Divergent Coulomb phase of charged-particle amplitudes

1. The result and its conventions

A quantum amplitude M is a complex number, and a rate is proportional to |M|². When charged particles enter or leave a process, they exchange photons of very small momentum. Each pair of charged particles that are both incoming or both outgoing contributes to the phase of M an angle whose size grows without limit as the lower momentum cutoff goes to zero. The sum Φ of these angles is derived here from the Feynman rules:

Φ = −Σ' (α Q_i Q_j / β_ij) ln(Λ/λ),
β_ij = √(1 − m_i² m_j² / (p_i·p_j)²).

The primed sum runs over unordered pairs in which both particles are incoming or both are outgoing.

Conventions:
• Units have ħ = c = 1, and the metric is (+,−,−,−), so p·k = E k⁰ − **p**·**k** and p² = m². Bold letters are three-vectors.
• Particle i has charge eQ_i, with e² = 4πα.
• The sign σ_i is +1 for an outgoing and −1 for an incoming particle.
• A photon mass λ > 0 regulates small momenta. The photon propagator is −i g_μν/(k² − λ² + iε), with ε → 0⁺.
• Soft photons have |**k**| < Λ. Everything else is contained in the hard amplitude M_Λ.

Premises:
(a) The external particles are stable and massive, and no two of them in a pair are at relative rest.
(b) λ ≪ Λ, and Λ is small compared with the particle momenta in each pair's centre-of-mass frame and with the other hard scales. Leading order in these ratios is kept.
(c) Soft photons attach to external lines, and closed loops of charged particles inside soft photon lines are left out.

2. What one soft photon does to an external line

Let an outgoing spin-1/2 particle of final momentum p emit a photon of momentum k. Before the emission it carries p + k. The vertex and the propagator give

ū(p) (−ieQ γ^μ) i(p̸ + k̸ + m) / [(p + k)² − m² + iε].

Here p̸ means γ^ν p_ν. In the denominator p² = m² leaves 2p·k + k², and leading order drops k². In the numerator k̸ is dropped. The anticommutator γ^μ p̸ = 2p^μ − p̸ γ^μ and the Dirac equation ū p̸ = m ū then give

ū γ^μ (p̸ + m) = 2p^μ ū.

Since (−i)(i) = 1, the line factor is eQ p^μ/(p·k + iε). For an incoming particle the momentum after emission is p − k, so p·k changes sign in the denominator. Both cases read

eQ p^μ / (σ p·k + iε).

Spin has dropped out: the factor depends on charge and momentum.

Dropping k² needs a check, because the phase will come from momenta at which p·k vanishes. Keep k² for a moment and let both particles of an outgoing pair be on shell before the exchange as well as after it. In their centre-of-mass frame, with momenta ±**p**, this requires k⁰ = 0 and |**p** + **k**| = |**p**|. Hence the component of **k** along **p** is −|**k**|²/(2|**p**|). Compared with |**k**| it is at most Λ/(2|**p**|), which premise (b) sends to zero. The condition p·k = 0 is therefore the correct leading-order one.

3. Many soft photons: the exponential

Let N photons attach to one line, and write a_r = σ p·k_r. With photon 1 outermost, the denominators are a_1, a_1 + a_2, and so on, each with +iε. Use

1/(a + iε) = −i ∫₀^∞ dt exp[i(a + iε)t].

The product of the N denominators becomes (−i)^N times an integral of exp(iΣ a_r t_r) over the ordered region t_1 > t_2 > … > t_N > 0. To see this, set t_N = s_N, t_(N−1) = s_N + s_(N−1), and so on; the coefficient of s_r is then a_1 + … + a_r. Adding the diagrams with all other orders of attachment fills the whole region t_r > 0. The integrals separate:

sum over orders = Π_r 1/(a_r + iε).

For two photons this is the partial-fraction identity 1/[a_1(a_1 + a_2)] + 1/[a_2(a_1 + a_2)] = 1/(a_1 a_2).

Each photon end now acts independently of the others. Let W_ij be the factor for one photon between lines i and j, and let W_ii be the factor for a photon with both ends on line i. Relabelling N photons gives the same diagram N! times, so N photons contribute (1/N!)(Σ_(i<j) W_ij + Σ_i W_ii)^N. Summing over N gives

M = M_Λ exp(Σ_(i<j) W_ij + Σ_i W_ii).

The terms W_ii carry no phase once the physical mass is used. To show this, let the line last for a finite proper time T in its rest frame, and write ω = √(**k**² + λ²). The k⁰ integral leaves a real factor times exp(−iω|τ − τ'|), where τ and τ' are the proper times of the two ends. Counting each unordered pair of ends once,

∫₀^T dτ ∫₀^τ dτ' exp[−iω(τ − τ')] = T/(iω) + [1 − exp(−iωT)]/ω².

The first term gives a phase proportional to T. It is an energy shift multiplied by the duration, and mass renormalisation removes it. In the second term, the integral over **k** of the oscillating part tends to zero as T → ∞ by the Riemann–Lebesgue lemma. What remains is real. The normalisation of an external leg involves Z = |⟨0|ψ|p⟩|², apart from the spinor, and is also real.

4. The pair integral

If i emits k, then j absorbs k, which is the same as emitting −k. The two line factors and the propagator give

W_ij = −i e² Q_i Q_j (p_i·p_j) ∫ d⁴k/(2π)⁴ × 1/D,
D = (k² − λ² + iε)(σ_i p_i·k + iε)(−σ_j p_j·k + iε).

Work in the rest frame of j, with the z axis along the velocity β of i. Then

p_j·k = m_j k⁰,
p_i·k = E_i (k⁰ − βk_z),
p_i·p_j = m_j E_i.

The factor m_j E_i cancels. In this frame m_i/E_i = √(1 − β²), so 1 − m_i² m_j²/(p_i·p_j)² = β². Thus β_ij is the relative velocity: the speed of one particle seen from the other.

Both particles outgoing. The k⁰ integrand is

1/[(k⁰² − ω² + iε)(k⁰ − βk_z + iε)(−k⁰ + iε)].

Its poles in the upper half plane are at k⁰ = −ω + iε (the photon) and k⁰ = +iε (particle j). The integrand falls as |k⁰|⁻⁴, so the contour can be closed there, and ∫dk⁰/(2π) equals i times the sum of the two residues:

photon pole: i/[2ω²(ω + βk_z)],
particle pole: i/[ω²(−βk_z + iε)].

In the photon term ω + βk_z > 0, because β < 1 and ω > |k_z|. The prefactor −i turns this term into a real number. It changes the size of M and leaves its phase alone.

The particle term gives

W_ij^C = e² Q_i Q_j ∫ d³k/(2π)³ × 1/[ω²(−βk_z + iε)].

Split the last fraction into its parts odd and even in k_z:

1/(−βk_z + iε) = −βk_z/(β²k_z² + ε²) − iε/(β²k_z² + ε²).

The soft region is symmetric under k_z → −k_z, so the odd part integrates to zero. For the even part let k_⊥ be the momentum transverse to z and put B² = k_⊥² + λ², so that ω² = k_z² + B². Over the whole k_z line,

∫ dk_z ε/[(k_z² + B²)(β²k_z² + ε²)] = π/[B(βB + ε)] → π/(βB²).

The range |k_z| > K, for any fixed K > 0, contributes an amount proportional to ε, which vanishes. The limit therefore comes from k_z = 0, and the restriction |**k**| < Λ becomes k_⊥ < Λ. The remaining integral is over a disc:

W_ij^C = −i e² Q_i Q_j × π/[β(2π)³] × ∫ d²k_⊥/(k_⊥² + λ²),
∫ d²k_⊥/(k_⊥² + λ²) = 2π ∫₀^Λ k dk/(k² + λ²) = π ln(1 + Λ²/λ²).

With e² = 4πα,

W_ij^C = −i (α Q_i Q_j/2β_ij) ln(1 + Λ²/λ²) → −i (α Q_i Q_j/β_ij) ln(Λ/λ).

The arrow uses λ ≪ Λ: the difference between ½ ln(1 + Λ²/λ²) and ln(Λ/λ) is ½ ln(1 + λ²/Λ²), which tends to zero.

Both particles incoming. The substitution k → −k turns the denominators into those of the outgoing pair. The value of W_ij is the same.

One outgoing, one incoming. Let i be outgoing and j incoming. The last factor is now k⁰ + iε, so both particle poles lie in the lower half plane. Closing the contour above encloses the photon pole, whose contribution to W_ij is real. Exchanging the names i and j covers the other assignment. Mixed pairs give no phase.

5. The complete factor and |M|²

Collect all real terms of the exponent in R. Then

M = M_Λ exp(R) exp(iΦ),
Φ = −Σ' (α Q_i Q_j/β_ij) ln(Λ/λ).

For several pairs, Λ is measured in a rest frame of each pair. A cutoff on |**k**| in another frame replaces the disc in k_⊥ by an ellipse centred at zero. Its boundary scales with Λ, so for λ ≪ Λ the logarithm changes by a constant independent of λ. Such a constant can be moved into M_Λ.

For a pair with Q_i Q_j ≠ 0, the contribution to Φ diverges as λ → 0. Since Φ is real,

|M|² = |M_Λ|² exp(2R) |exp(iΦ)|² = |M_Λ|² exp(2R).

The phase cancels for every λ > 0, before any limit is taken. The factor exp(2R) stays and is a separate part of the soft correction. The cancellation also holds when M_Λ is a sum of several hard diagrams with the same external particles and momenta, because all of them share the factor exp(iΦ).

6. Check from the action along a path

Let j rest at the origin with the static potential energy V(r) = αQ_i Q_j exp(−λr)/r, and let i recede on the straight path r = βt. The phase accumulated by the interaction is −∫V dt = −∫V dr/β. Its change when the photon mass is lowered from λ to λ' is

−(αQ_i Q_j/β) ∫₀^∞ dr [exp(−λ'r) − exp(−λr)]/r = −(αQ_i Q_j/β) ln(λ/λ').

The formula for Φ gives the same change for one outgoing pair.

7. Check from potential scattering

Let a nonrelativistic particle of mass m, momentum p and speed v = p/m scatter elastically from an infinitely heavy charge. Put η = αQ_1 Q_2/v. There is one incoming pair and one outgoing pair, each with β_ij = v. Therefore

exp(iΦ) = exp[−2iη ln(Λ/λ)] = exp[−iη ln(Λ²/λ²)].

The scale that completes the logarithm follows from an independent calculation with V(r) = αQ_1 Q_2 exp(−λr)/r. Let q = 2p sin(θ/2) be the momentum transfer at scattering angle θ, and let C = 2mαQ_1 Q_2. The first Born amplitude is

f_1 = −(m/2π) ∫ d³r V(r) exp(−i**q**·**r**) = −C/(q² + λ²).

It is real. Unitarity then fixes the imaginary part of the second-order amplitude f_2:

Im f_2 = (p/4π) ∫ dΩ C²/[(q_1² + λ²)(q_2² + λ²)].

Here q_1 and q_2 are the momentum transfers from the initial direction to an intermediate direction, and from there to the final one. Combine the denominators with 1/(XY) = ∫₀¹ dx/[xX + (1 − x)Y]² and integrate over angles. With μ² = λ²(1 + λ²/4p²),

∫ dΩ/[(q_1² + λ²)(q_2² + λ²)] = (π/p²) ∫₀¹ dx/[μ² + q²x(1 − x)].

With s = √(1 + 4μ²/q²), the x integral equals [2/(q²s)] ln[(s + 1)/(s − 1)]. As λ → 0 at fixed q > 0, it approaches (2/q²) ln(q²/λ²). Hence

Im f_2/f_1 → −(C/2p) ln(q²/λ²) = −η ln(q²/λ²).

This is the first-order term of the Dalitz phase exp[−iη ln(q²/λ²)]. The soft exponent gives the same dependence on λ, and the second-order amplitude sets the scale inside the logarithm to q at first order in η. For like charges η > 0 and the angle is negative; for opposite charges it is positive.

8. Numerical illustration: a μ⁺μ⁻ pair

A neutral source produces a μ⁺μ⁻ pair with relative velocity β = 0.1. Muon decay is neglected: the model treats both muons as stable, as premise (a) requires. There is no incoming charged pair, so one pair contributes, with Q_1 Q_2 = −1:

Φ = +(α/β) ln(Λ/λ).

Measure both cutoffs in units of the momentum |**p**| of either muon in the centre-of-mass frame. The model takes the assumed values Λ/|**p**| = 0.01 and λ/|**p**| = 10⁻⁶. The muon mass is then not needed. The longitudinal correction ratio of section 2 is at most Λ/(2|**p**|) = 0.00500.

The steps are:
• Coupling divided by velocity: α/β = 0.07297.
• Logarithm: ln(Λ/λ) = 9.210.
• Phase: Φ = 0.6721 rad, or 38.5 degrees.
• Phase factor: exp(iΦ) = 0.7825 + 0.6226 i.

Lowering λ by a factor of ten at fixed Λ adds 0.168 rad. A full turn of 2π requires lowering λ by the factor exp(2πβ/α) = 2.48 × 10³⁷. Each further reduction by that factor adds another turn, so the phase has no limit as λ → 0. The squared modulus of exp(iΦ) remains 1 throughout, and the phase leaves the pair production rate unchanged.

The plot below shows Φ for the μ⁺μ⁻ pair against λ/|**p**| on a logarithmic axis, at three relative velocities and fixed Λ/|**p**| = 0.01. Each line rises steadily as λ falls and does not level off. Halving β doubles the phase at every λ.

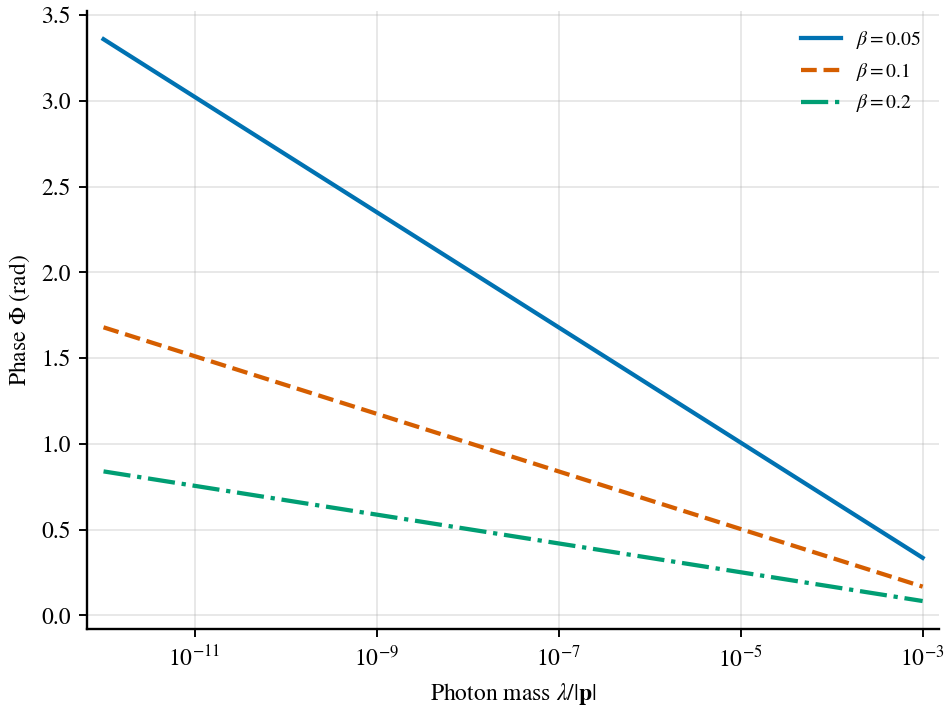

